\section*{Best feedforward gain for a noisy wafer-shape prediction}

A wafer-shape measurement taken before EUV exposure predicts how the pattern already on the wafer will be displaced when the next layer is exposed. The scanner can shift its image to follow that prediction. The prediction contains noise, and whatever is fed forward carries this noise into the overlay. This tutorial derives the fraction of the prediction that should be applied, the variance that remains, and the condition under which applying all of it is better than applying none.

\section*{Premises and conventions}

\textbf{Distortion.} Let $\rho$ be the distance from the wafer centre divided by the wafer radius, so that $0\le\rho\le 1$. The model has one distortion term, a radial displacement of the existing pattern,
\begin{equation}
u(\rho)=c\,\rho^{3}.
\label{eq:shape}
\end{equation}
The coefficient $c$ is a length, equal to the displacement at the wafer edge and positive outwards. It is the value present at exposure when no feedforward is applied, and no other correction acts on this term.

\textbf{Statistics of the distortion.} The coefficient varies from wafer to wafer. With angle brackets for the average over wafers,
\begin{equation}
\langle c\rangle=0,\qquad \langle c^{2}\rangle=W>0 .
\label{eq:c}
\end{equation}
If the raw coefficient has a known mean $\mu$, a fixed correction $\mu$ is applied to every wafer, $\mu$ is subtracted from the raw estimate, and $c$ denotes the deviation from $\mu$.

\textbf{Estimate.} The wafer-shape data yield one number $m$ per wafer, the estimate of $c$:
\begin{equation}
m=c+n,\qquad \langle n\rangle=0,\qquad \langle n^{2}\rangle=V>0,\qquad \langle cn\rangle=0 .
\label{eq:m}
\end{equation}
The noise $n$ contains both the error of the shape measurement and the error of the model that converts shape into displacement. The last condition in \eqref{eq:m} follows if $n$ is independent of $c$, because then $\langle cn\rangle=\langle c\rangle\langle n\rangle=0$.

\textbf{Correction.} The scanner displaces its image by $g\,m\,\rho^{3}$, outwards for positive $gm$. The gain $g$ is a real number, the same for all wafers. The value $g=0$ means no feedforward, and $g=1$ means full correction.

\textbf{Criterion.} The best gain is the one that minimises the variance of the coefficient left after correction.

\section*{Variance left after correction}

The residual coefficient is the displacement of the existing pattern minus that of the new image, taken at the edge:
\begin{equation}
r=c-gm=c-g(c+n)=(1-g)\,c-g\,n .
\label{eq:r}
\end{equation}
The first term is the distortion left uncorrected. The second is noise written into the overlay by the correction itself.

Since $c$ and $n$ have zero mean, $\langle r\rangle=0$, and the variance of $r$ equals its mean square. Squaring \eqref{eq:r} and averaging gives
\begin{equation}
\langle r^{2}\rangle=(1-g)^{2}\langle c^{2}\rangle-2g(1-g)\langle cn\rangle+g^{2}\langle n^{2}\rangle .
\end{equation}
The middle term vanishes by \eqref{eq:m}. Calling the result $J(g)$,
\begin{equation}
J(g)=(1-g)^{2}W+g^{2}V .
\label{eq:J}
\end{equation}
Between $g=0$ and $g=1$, raising the gain lowers the first term and raises the second. The best gain balances the two.

\section*{The best gain}

Expand \eqref{eq:J} and collect powers of $g$:
\begin{equation}
J(g)=(W+V)\,g^{2}-2W\,g+W .
\label{eq:quad}
\end{equation}
Now complete the square. Half the linear coefficient divided by the quadratic one is $-W/(W+V)$, so
\begin{equation}
J(g)=(W+V)\left(g-\frac{W}{W+V}\right)^{2}+W-\frac{W^{2}}{W+V}.
\end{equation}
The last two terms combine to
\begin{equation}
W-\frac{W^{2}}{W+V}=\frac{W(W+V)-W^{2}}{W+V}=\frac{WV}{W+V}.
\end{equation}
Because $W+V>0$, the squared term is never negative, and it vanishes at exactly one gain. Therefore
\begin{equation}
g^{*}=\frac{W}{W+V},\qquad J_{\min}=\frac{WV}{W+V},
\label{eq:opt}
\end{equation}
and for any other gain
\begin{equation}
J(g)=J_{\min}+(W+V)\,(g-g^{*})^{2}.
\label{eq:excess}
\end{equation}

Writing $g^{*}=1/(1+V/W)$ shows that the best gain depends on the ratio of the two variances alone. It tends to 1 as $V/W\to 0$ and to 0 as $V/W\to\infty$. Equation \eqref{eq:excess} gives the penalty for a mis-set gain: it is quadratic in the gain error and equal for errors of either sign.

\section*{When does full correction help?}

Equation \eqref{eq:J} gives the two simple policies directly:
\begin{equation}
J(0)=W,\qquad J(1)=V .
\label{eq:ends}
\end{equation}
Without feedforward the whole distortion remains. With full correction the distortion cancels and the whole noise remains. Full correction is thus better than no correction if and only if $V<W$.

The best gain beats both policies. From \eqref{eq:opt},
\begin{equation}
J_{\min}=(1-g^{*})\,W=g^{*}\,V ,
\label{eq:both}
\end{equation}
and since $0<g^{*}<1$, $J_{\min}$ is smaller than $W$ and smaller than $V$. An estimate with $V>W$ therefore still carries usable information, provided that it is scaled down.

The full range of helpful gains follows by subtracting $W$ from \eqref{eq:quad}:
\begin{equation}
J(g)-W=(W+V)\,g\,(g-2g^{*}).
\label{eq:range}
\end{equation}
This is negative exactly for $0<g<2g^{*}$. Feedforward reduces the variance inside this interval and increases it above $2g^{*}$. Full correction lies inside the interval when $2g^{*}>1$, which is again $V<W$.

\section*{Finding the gain from wafer records}

The variances need not be known separately. From \eqref{eq:c} and \eqref{eq:m},
\begin{equation}
\langle cm\rangle=\langle c^{2}\rangle+\langle cn\rangle=W,\qquad
\langle m^{2}\rangle=\langle c^{2}\rangle+2\langle cn\rangle+\langle n^{2}\rangle=W+V ,
\end{equation}
so that
\begin{equation}
g^{*}=\frac{\langle cm\rangle}{\langle m^{2}\rangle}.
\label{eq:slope}
\end{equation}
This is the least-squares slope of $c$ plotted against $m$. The direction of the fit matters. The slope of $m$ plotted against $c$ is $\langle cm\rangle/\langle c^{2}\rangle=1$, whatever the noise, and using it as the gain amounts to full correction.

Suppose that $c$ is obtained from overlay readings $y=c+q$ on wafers exposed without feedforward, where $q$ has zero mean and is uncorrelated with $c$ and $n$. Then $\langle ym\rangle=\langle cm\rangle+\langle qc\rangle+\langle qn\rangle=W$. The slope of $y$ against $m$ is still $g^{*}$, so this metrology noise does not bias the ratio of averages.

Other overlay errors do not alter the gain under a similar condition. If an error $b$ with zero mean and variance $B$ adds to $r$, does not depend on $g$, and is uncorrelated with $c$ and $n$, the total variance is $J(g)+B$. The constant $B$ does not move the minimum.

\section*{Could a nonlinear correction do better?}

So far the correction has been proportional to $m$, and variances and correlations were enough. Now add the premise that $c$ and $n$ are independent and Gaussian. For a given reading $m$, the probability density of $c$ is proportional to $\exp(-Q/2)$ with
\begin{equation}
Q=\frac{c^{2}}{W}+\frac{(m-c)^{2}}{V}
=\frac{W+V}{WV}\,(c-g^{*}m)^{2}+\frac{m^{2}}{W+V}.
\label{eq:post}
\end{equation}
To verify the second form, compare coefficients. Both sides have $1/W+1/V$ for $c^{2}$ and $-2/V$ for $cm$. For $m^{2}$ the right side gives
\begin{equation}
\frac{W}{V(W+V)}+\frac{1}{W+V}=\frac{1}{V},
\end{equation}
as on the left. The last term of \eqref{eq:post} does not contain $c$. Hence, given $m$, the coefficient is Gaussian with mean $g^{*}m$ and variance $J_{\min}$.

Let the scanner apply an arbitrary function $f(m)$ with finite mean square. Splitting $c-f(m)$ into $(c-g^{*}m)+(g^{*}m-f(m))$ and averaging at fixed $m$ removes the cross term, because the first bracket then has zero mean:
\begin{equation}
\left\langle (c-f(m))^{2}\right\rangle_{m}=J_{\min}+\left(g^{*}m-f(m)\right)^{2}.
\end{equation}
The right side is smallest for $f(m)=g^{*}m$. Under the Gaussian premise, no function of $m$ gives a smaller mean square than the proportional correction.

\section*{From the coefficient to the wafer}

The residual displacement at radius $\rho$ is $r\rho^{3}$, with variance $J(g)\rho^{6}$. A ring of width $d\rho$ holds the fraction $2\rho\,d\rho$ of the wafer area. The mean square over wafers and area is
\begin{equation}
S^{2}=J(g)\int_{0}^{1}\rho^{6}\,2\rho\,d\rho=\frac{J(g)}{4},
\qquad S=\frac{\sqrt{J(g)}}{2}.
\label{eq:area}
\end{equation}
The factor does not depend on $g$, so the gain that is best for the coefficient is also best for the rms displacement over the wafer.

\section*{Numerical illustration}

Consider a model lot whose wafer shape is measured before EUV exposure. The edge displacement has an assumed standard deviation $\sqrt{W}=2.0\,\mathrm{nm}$, and the shape-based estimate has an assumed noise standard deviation $\sqrt{V}=2.5\,\mathrm{nm}$. Here $V>W$, so full correction is worse than none. The best gain is
\begin{equation}
g^{*}=\frac{(2.0)^{2}}{(2.0)^{2}+(2.5)^{2}}=0.390,
\end{equation}
and the residual standard deviation at the edge is
\begin{equation}
\sqrt{J_{\min}}=\frac{2.0\times 2.5}{\sqrt{(2.0)^{2}+(2.5)^{2}}}\,\mathrm{nm}=1.56\,\mathrm{nm}.
\end{equation}
Equations \eqref{eq:ends}, \eqref{eq:opt} and \eqref{eq:area} give the comparison:

\begin{center}
\begin{tabular}{lccc}
Policy & Gain & Edge standard deviation (nm) & Rms over wafer (nm)\\
\hline
No feedforward & 0 & 2.00 & 1.00\\
Best gain & 0.390 & 1.56 & 0.78\\
Full correction & 1 & 2.50 & 1.25
\end{tabular}
\end{center}

The best gain lowers the standard deviation by 21.9\% relative to no feedforward. By \eqref{eq:range}, gains up to $2g^{*}=0.780$ still help, and full correction lies beyond that limit. For a wafer whose shape data predict $m=3.0\,\mathrm{nm}$ at the edge, the scanner should apply $g^{*}m=1.17\,\mathrm{nm}$ there, scaled by $\rho^{3}$ over the rest of the wafer.

The variance $J(g)$ left at the wafer edge is plotted against the gain, together with its distortion and noise parts, for fixed $\sqrt{W}=2.0\,\mathrm{nm}$ and $\sqrt{V}=2.5\,\mathrm{nm}$. As the gain rises, the distortion part falls and the noise part grows, so that their sum has its minimum at $g^{*}=0.390$. The sum returns to the level without feedforward at $2g^{*}=0.780$ and lies above it at full correction.

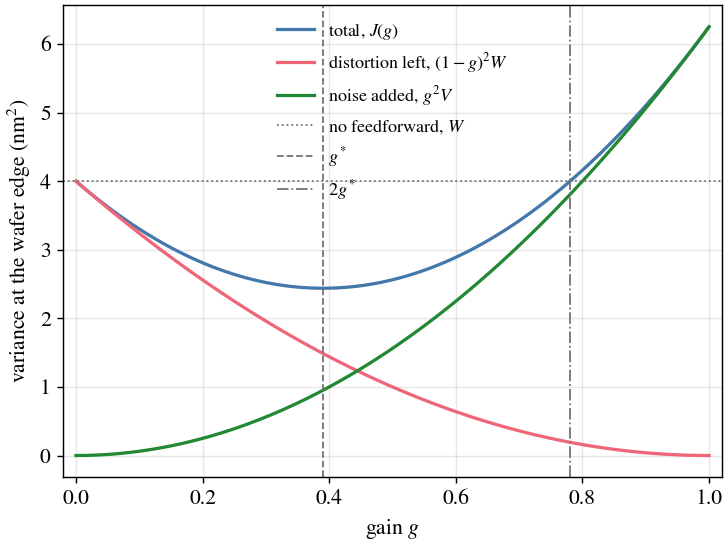

